# Round-trip delay in a phase-shifted DFB laser

Launch a wave rightwards from the centre of a 400 µm DFB grating with a quarter-wave shift and non-reflecting facets. Each half-grating sends it back once per round trip. The coupled-wave model, with typical InGaAsP/InP values, holds the gain at the Bragg mode's threshold. How long does one trip take?

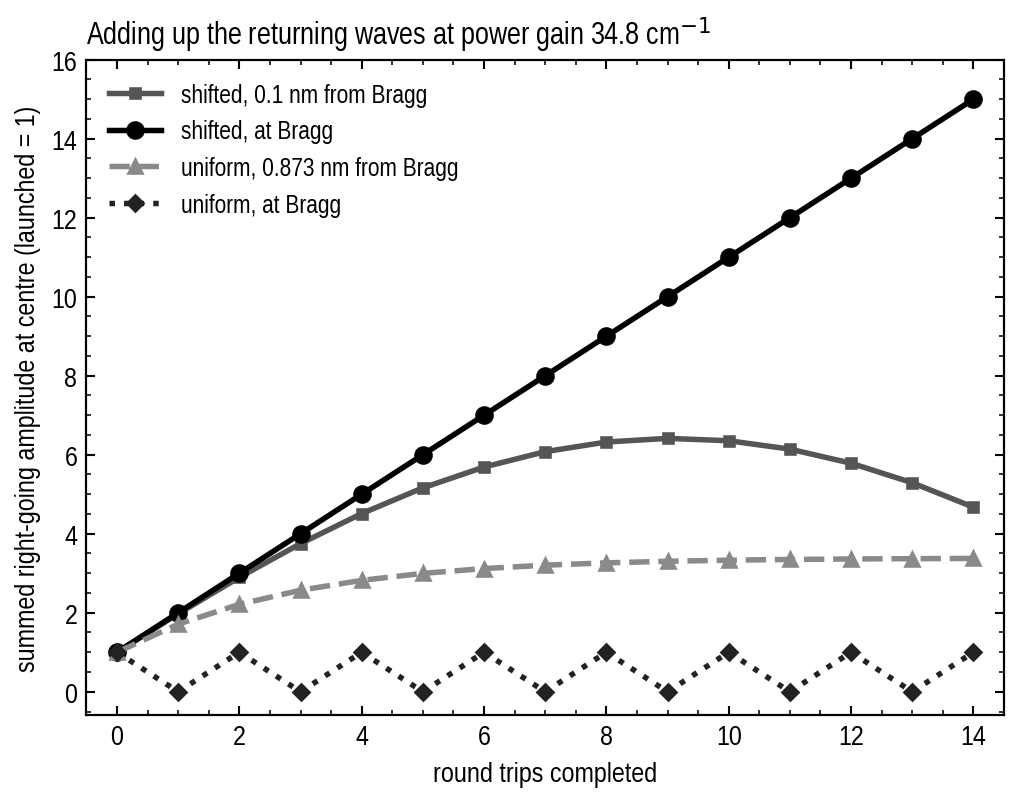

On the black line, every return arrives in phase. Detuned by 0.1 nm (dark grey squares), each return is rotated by a further angle $\phi$. If its magnitude stays close to one, the sum peaks when the accumulated rotation reaches half a turn. The summit lies at $9\pm0.5$ trips, or $10\pm0.5$ waves including the launched one:

$$\phi\approx\frac{\pi}{10\pm0.5}=0.31\pm0.02\ \text{rad}.$$

The summit's height $S$ gives a second reading, $\phi=2\arcsin(1/S)$, which falls within the same interval.

At 1550 nm, the detuning is $\Delta\omega=2\pi c\,\Delta\lambda/\lambda^2=7.8\times10^{10}$ rad/s. Taking the phase as linear in detuning, the group delay is

$$\tau=\phi/\Delta\omega\approx4.0\pm0.2\ \text{ps}.$$

With group index 3.7, that equals about 320 µm of travel, against 800 µm for a trip via both facets. Each half-grating therefore acts like a mirror only some 80 µm from the centre.